# Response of a symmetrically linearised nMOS model to removed body bias, drain bias, gate bias and length

**Question.** A model nMOS transistor with a channel length of 65 nm operates with a forward body bias of 0.4 V. One condition is changed at a time:

- **A:** the forward body bias is removed.
- **B:** the drain-source voltage is doubled.
- **C:** the gate-source voltage is raised by 0.2 V.
- **D:** the channel length is doubled.

In which direction, and by how much, do the current, the position of the potential midpoint and the linearisation error respond?

## Conventions and premises

The surface potential $\psi$ is measured from the neutral body, and $y$ runs from source ($y=0$) to drain ($y=L$). The inversion charge magnitude per area, divided by $C_{ox}$, is $q_i$, in volts. The thermal voltage is $\phi_t=k_BT/q$. Forward body bias means $V_{SB}<0$, and $V_{GB}=V_{GS}+V_{SB}$.

The premises are the gradual-channel approximation, uniform body doping, constant mobility $\mu$ and a charge-sheet inversion layer. $I$ is the channel current, without the source-body junction current. The charge is then

$$q_i=V_{GB}-V_{FB}-\psi-\gamma\sqrt{\psi-\phi_t},$$

and drift plus diffusion give

$$I=\mu C_{ox}W\left(q_i\frac{d\psi}{dy}-\phi_t\frac{dq_i}{dy}\right).$$

With Boltzmann electrons and the hole terms dropped, Gauss's law fixes $\psi$ at each end:

$$(V_{GB}-V_{FB}-\psi)^2=\gamma^2\left[\psi-\phi_t+\phi_t e^{(\psi-\phi_B-V)/\phi_t}\right].$$

Here $\phi_B$ is twice the Fermi potential of the body, $V=V_{SB}$ at the source and $V=V_{SB}+V_{DS}$ at the drain.

## The result to be used

Let $\psi_m=(\psi_s+\psi_d)/2$, $D=\psi_d-\psi_s$ and $x_m=\psi_m-\phi_t$. Replace the charge by its tangent at the midpoint:

$$q_i\approx q_{im}-\alpha_m(\psi-\psi_m),\qquad \alpha_m=1+\frac{\gamma}{2\sqrt{x_m}}.$$

**Current.** Since $dq_i/dy=-\alpha_m\,d\psi/dy$, integration from source to drain removes the term odd about $\psi_m$ and leaves

$$I=\mu C_{ox}\frac{W}{L}\,\alpha_m H D,\qquad H=\frac{q_{im}}{\alpha_m}+\phi_t.$$

**Profile.** Let $u=\psi-\psi_m$, and let $y_m$ be the position where $u=0$. Integration from $y_m$ to $y$ gives $Hu-u^2/2=HD(y-y_m)/L$. The root that vanishes at $y_m$ is

$$\psi(y)=\psi_m+H\left[1-\sqrt{1-\frac{2D(y-y_m)}{HL}}\right].$$

Setting $u=-D/2$ at $y=0$ yields

$$y_m=\frac L2\left(1+\frac{D}{4H}\right).$$

This branch reaches the drain if $D<2H$.

**Error.** Let $E$ be the integral of the charge-sheet $q_i$ over $\psi$ minus that of its tangent. With $x_s=\psi_s-\phi_t$ and $x_d=\psi_d-\phi_t$,

$$E=\gamma\left[D\sqrt{x_m}-\tfrac23\left(x_d^{3/2}-x_s^{3/2}\right)\right].$$

The first term missing from the tangent is $\gamma u^2/(8x_m^{3/2})$. Its integral from $-D/2$ to $D/2$ is the leading error:

$$E\approx\frac{\gamma D^3}{96\,x_m^{3/2}}.$$

It is positive, so the tangent underestimates the drift part of the current.

## Starting point

The temperature is 300 K, with $V_{GS}=$ 1 V and $V_{DS}=$ 0.2 V. The assumed model parameters are $V_{FB}=$ −0.9 V, $\phi_B=$ 0.9 V, $\gamma=$ 0.3 V$^{1/2}$, $W=$ 650 nm and $\mu C_{ox}=$ 3 × 10⁻⁴ A/V².

Solving the end condition twice gives $\psi_s=$ 0.646 V and $\psi_d=$ 0.831 V. Hence:

| Quantity | Value |
|---|---|
| $D$ | 0.185 V |
| $x_m$ | 0.713 V |
| $\alpha_m$ | 1.18 |
| $H$ | 0.457 V |
| $I$ | 2.98 × 10⁻⁴ A |
| $y_m$ | 35.8 nm |
| $E$ | 3.29 × 10⁻⁵ V² |

The error $E$ is 0.033 % of $\alpha_mHD$.

## Prediction by reasoning

**A. Forward body bias removed.** Both $V_{GB}$ and $V$ rise by $b=$ 0.4 V. If $\psi$ rises by $b$ too, the left side of the end condition and its exponential stay the same; the sole mismatch is an added $\gamma^2b$ on the right. As an estimate, ignore that mismatch. Then $D$ stays fixed and $x_m$ becomes $x_m+b$. The larger depletion charge lowers the midpoint inversion charge:

$$q_{im}\to q_{im}-\gamma\left(\sqrt{x_m+b}-\sqrt{x_m}\right).$$

The slope $\alpha_m$ falls as well, so $\alpha_mH=q_{im}+\alpha_m\phi_t$ and the current fall. The error is multiplied by $[x_m/(x_m+b)]^{3/2}$, and so it falls too.

**B. Drain-source voltage doubled.** The source condition is untouched, so $\psi_s$ is unchanged. Estimate the new potential difference as $2D$. The midpoint then rises by $D/2$, and along the original tangent $H$ becomes $H-D/2$. The current is multiplied by

$$2\left(1-\frac{D}{2H}\right),$$

which is less than 2. The error is multiplied by $8[x_m/(x_m+D/2)]^{3/2}$: the cube of $D$ outweighs the larger $x_m$. With $D$ larger and $H$ smaller, $y_m$ moves towards the drain.

**C. Gate-source voltage raised.** Let the increase be $g$, and estimate the end potentials as fixed. Then $q_{im}$ rises by $g$, and the current is multiplied by $1+g/(\alpha_mH)$. The leading error contains neither $q_{im}$ nor $H$, so its predicted factor is 1. Since $H$ grows by $g/\alpha_m$, $y_m$ moves towards the centre.

**D. Channel length doubled.** The end condition does not contain $L$. Thus $D$, $H$ and $E$ keep their values, the current halves, and $\psi$ is unchanged at each fixed $y/L$.

## Check by calculation

For A, B and C the end condition is solved again, and the new potentials enter the formulas for $I$, $y_m$ and the full integral difference $E$. Current and error are given as factors relative to the starting point.

| Change | $I$, predicted | $I$, calculated | $E$, predicted | $E$, calculated | $y_m/L$, predicted | $y_m/L$, calculated |
|---|---|---|---|---|---|---|
| Start | 1 | 1 | 1 | 1 | 0.551 | 0.551 |
| A | 0.881 | 0.880 | 0.513 | 0.505 | 0.556 | 0.555 |
| B | 1.60 | 1.58 | 6.66 | 6.33 | 0.627 | 0.622 |
| C | 1.37 | 1.37 | 1 | 1.03 | 0.537 | 0.538 |
| D | 0.500 | 0.500 | 1 | 1 | 0.551 | 0.551 |

Each predicted entry agrees with its calculated value to within one tenth. The solved potential differences are 0.184 V in A, 0.362 V in B and 0.188 V in C, whereas the estimates used 0.185 V, 0.370 V and 0.185 V.

## Answer

Removing the forward body bias lowers both current and error, but the error falls by the larger factor. Read in reverse, applying the forward bias multiplies the current by 1.14 and the drift error by 1.98. The relative error $E/(\alpha_mHD)$ therefore rises by a factor of 1.74.

Doubling the drain-source voltage raises that relative error by a factor of 4.01. Raising the gate-source voltage lowers it, because the current grows more than $E$. Doubling the length leaves it unchanged.

Compared with the starting bias, both removing the forward body bias and raising the gate-source voltage give a smaller relative error $E/(\alpha_mHD)$ over the plotted range of $V_{DS}$. The starting curve has $V_{GS}=$ 1 V and a forward body bias of 0.4 V; each of the other two changes only one of these, to zero body bias or to $V_{GS}=$ 1.2 V. All three curves rise with $V_{DS}$.

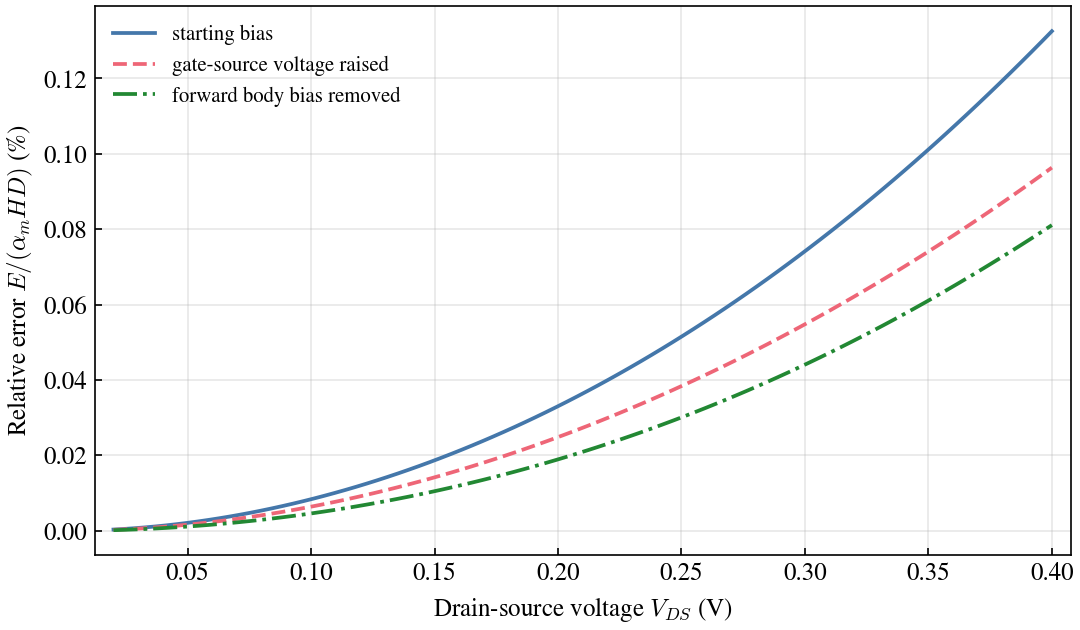

